\section*{Optimum segment length of a hierarchical bit line}

\subsection*{Problem}

A bit line of an embedded DRAM serves $N$ cells, one per row. It is cut into $N/m$ equal segments of $m$ cells, so $m$ is a divisor of $N$. Each segment joins a global line through its own switch, and one switch is closed during an access. The model has three positive, voltage-independent loads to ground. Each cell loads its segment with $c$ (local wire included, storage capacitor excluded). Each switch, open or closed, loads the global line with $s$. The global wire adds $w$ per row. The selected segment and the global line settle to a common voltage, while the other segments keep theirs.

(a) Find the switched capacitance. (b) Solve the smallest array that can have an interior optimum of $m$. (c) Solve the general case and compare. (d) Find the best segment length and the read signal for $N=1024$. (e) Decide when segmentation lowers the capacitance.

\subsection*{Solution}

\paragraph{(a) Switched capacitance.}
A voltage step on the global line charges the $m$ cell loads of the selected segment, all $N/m$ switch loads and the whole global wire. These are in parallel, so
\begin{equation}\label{eq:C}
C(m)=mc+\frac{N}{m}\,s+Nw .
\end{equation}

\paragraph{(b) Four cells.}
An interior minimum needs at least three allowed lengths. The smallest integer with three divisors is $N=4$, for which
\begin{equation}\label{eq:four}
\begin{aligned}
C(1)&=c+4s+4w,\\
C(2)&=2c+2s+4w,\\
C(4)&=4c+s+4w .
\end{aligned}
\end{equation}
The wire load cancels from the differences:
\begin{equation}
C(1)-C(2)=2s-c,\qquad C(4)-C(2)=2c-s .
\end{equation}
The best length is therefore $m=1$ for $s<c/2$, $m=2$ for $c/2<s<2c$, and $m=4$ for $s>2c$, with ties at the boundaries. The middle value can be written as
\begin{equation}\label{eq:foursquare}
C(2)=4\sqrt{sc}+4w+2\left(\sqrt{c}-\sqrt{s}\right)^2 .
\end{equation}
For $s=c$ the square vanishes, leaving $C(2)=4c+4w$ between $C(1)=C(4)=5c+4w$. With the assumed model values $s=c=0.05$~fF and $w=0.01$~fF, the minimum is 0.24~fF and both neighbours are 0.29~fF.

\paragraph{(c) General $N$.}
Completing the square in \eqref{eq:C} gives
\begin{equation}\label{eq:square}
C(m)=2\sqrt{Nsc}+Nw+\left(\sqrt{mc}-\sqrt{\frac{Ns}{m}}\right)^2 .
\end{equation}
The square vanishes when the segment load $mc$ equals the total switch load $Ns/m$. Over real $m>0$ the minimum is thus
\begin{equation}\label{eq:opt}
m_*=\sqrt{\frac{Ns}{c}},\qquad C_*=2\sqrt{Nsc}+Nw .
\end{equation}
The wire load raises $C_*$ without moving $m_*$. The array attains $C_*$ if $m_*$ is a divisor of $N$; otherwise $C_*$ is a strict lower bound. For $N=4$ and $m=2$, \eqref{eq:square} becomes \eqref{eq:foursquare}. With $s=c$, \eqref{eq:opt} gives $m_*=2$ and $C_*=4c+4w$, as found by enumeration.

Now let $N$ be a power of two, with $1\le m_*\le N$. Neighbouring divisors differ by a factor of two, and
\begin{equation}
C(2m)-C(m)=\frac{c}{m}\left(m^2-\frac{m_*^2}{2}\right).
\end{equation}
Doubling lowers $C$ for $m<m_*/\sqrt2$ and raises it for $m>m_*/\sqrt2$. With $x=m/m_*$, the best divisor therefore satisfies $1/\sqrt2\le x\le\sqrt2$. For $N=4$ and $m=2$ one has $x=\sqrt{c/s}$, which reproduces the window $c/2\le s\le2c$ of part (b). Since
\begin{equation}
C(m)-Nw=\sqrt{Nsc}\left(x+\frac1x\right),
\end{equation}
rounding to the best divisor raises this part of the capacitance by a factor of at most $3/(2\sqrt2)=1.06$.

\paragraph{(d) The 1024-row array.}
Keep $c$ and $w$, and assume a switch load $s=0.2$~fF, a storage capacitor $C_S=10$~fF and a supply $V_{DD}=1.0$~V. Equation \eqref{eq:opt} gives
\begin{equation}
m_*=64,\qquad C_*=16.64\ \mathrm{fF}.
\end{equation}
This length divides $N$, so the model attains the bound with 16 segments. The selected segment and the switches contribute 3.20~fF each, and the global wire 10.24~fF.

For a read, precharge the line to $V_{DD}/2$ and connect a cell holding $V_{DD}$ through an ideal access switch. Charge conservation, $CV_{DD}/2+C_SV_{DD}=(C+C_S)(V_{DD}/2+\Delta V)$, gives
\begin{equation}
\Delta V=\frac{V_{DD}}{2}\,\frac{C_S}{C_S+C}.
\end{equation}
A stored zero gives the opposite sign. The signal falls as $C$ grows, so $m_*$ also maximises it.

\begin{center}
\begin{tabular}{rrrr}
\hline
$m$ & $N/m$ & $C$ (fF) & $\Delta V$ (mV)\\
\hline
16 & 64 & 23.84 & 148\\
32 & 32 & 18.24 & 177\\
64 & 16 & 16.64 & 188\\
128 & 8 & 18.24 & 177\\
256 & 4 & 23.84 & 148\\
\hline
\end{tabular}
\end{center}

The middle three rows are the four-cell model with rescaled loads. Putting $m=jm_*/2$, with $j=1,2,4$, into \eqref{eq:C} gives
\begin{equation}
C=jc'+\frac{4}{j}\,s'+4w',\qquad c'=s'=\frac12\sqrt{Nsc},\qquad w'=\frac{Nw}{4},
\end{equation}
which has the form \eqref{eq:four}. Here $c'=1.60$~fF and $w'=2.56$~fF, so $4c'+4w'=16.64$~fF and $5c'+4w'=18.24$~fF, in agreement with the table.

The switched capacitance $C(m)$ and its three parts are plotted against the segment length for $N=1024$, $c=0.05$~fF, $s=0.2$~fF and $w=0.01$~fF, with the tabulated divisors as points. The minimum lies at $m_*=64$, where the rising segment load crosses the falling switch load, while the global wire only lifts the curve by 10.24~fF. On the logarithmic axis the total is symmetric about $m_*$, so halving or doubling the best length costs the same 1.6~fF.

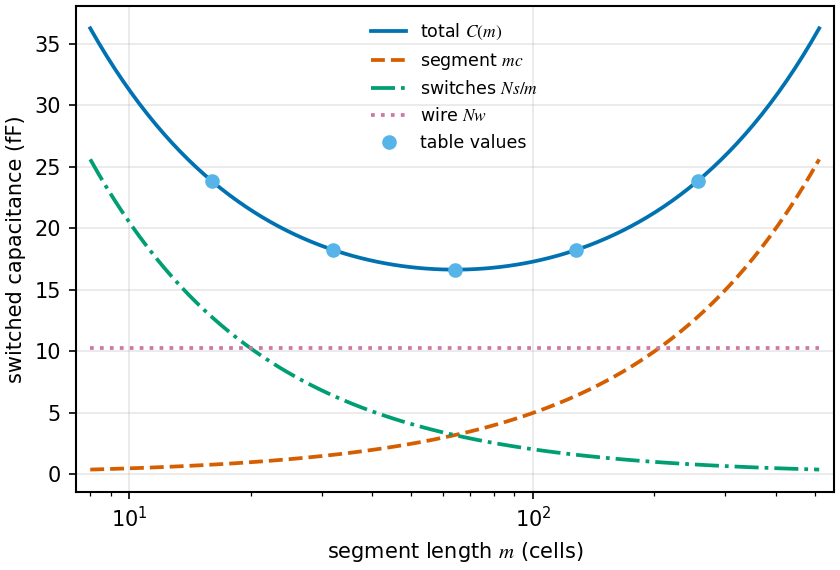

\paragraph{(e) Comparison with a plain line.}
A line with no switches and no global wire has capacitance $Nc$. The inequality $C_*<Nc$ reads $2\sqrt{Nsc}<N(c-w)$, which is equivalent to
\begin{equation}
w<c\qquad\text{and}\qquad N>\frac{4sc}{(c-w)^2}.
\end{equation}
These conditions are necessary for a saving, and sufficient when $m_*$ divides $N$. For the loads of part (b) the threshold is 6.25, so the four-cell model shows the optimum but saves nothing. For the loads of part (d) it is 25, which $N=1024$ exceeds. In that model, segments of 64 cells lower the switched capacitance from 51.2~fF to 16.64~fF and raise the read signal from 81.7~mV to 188~mV.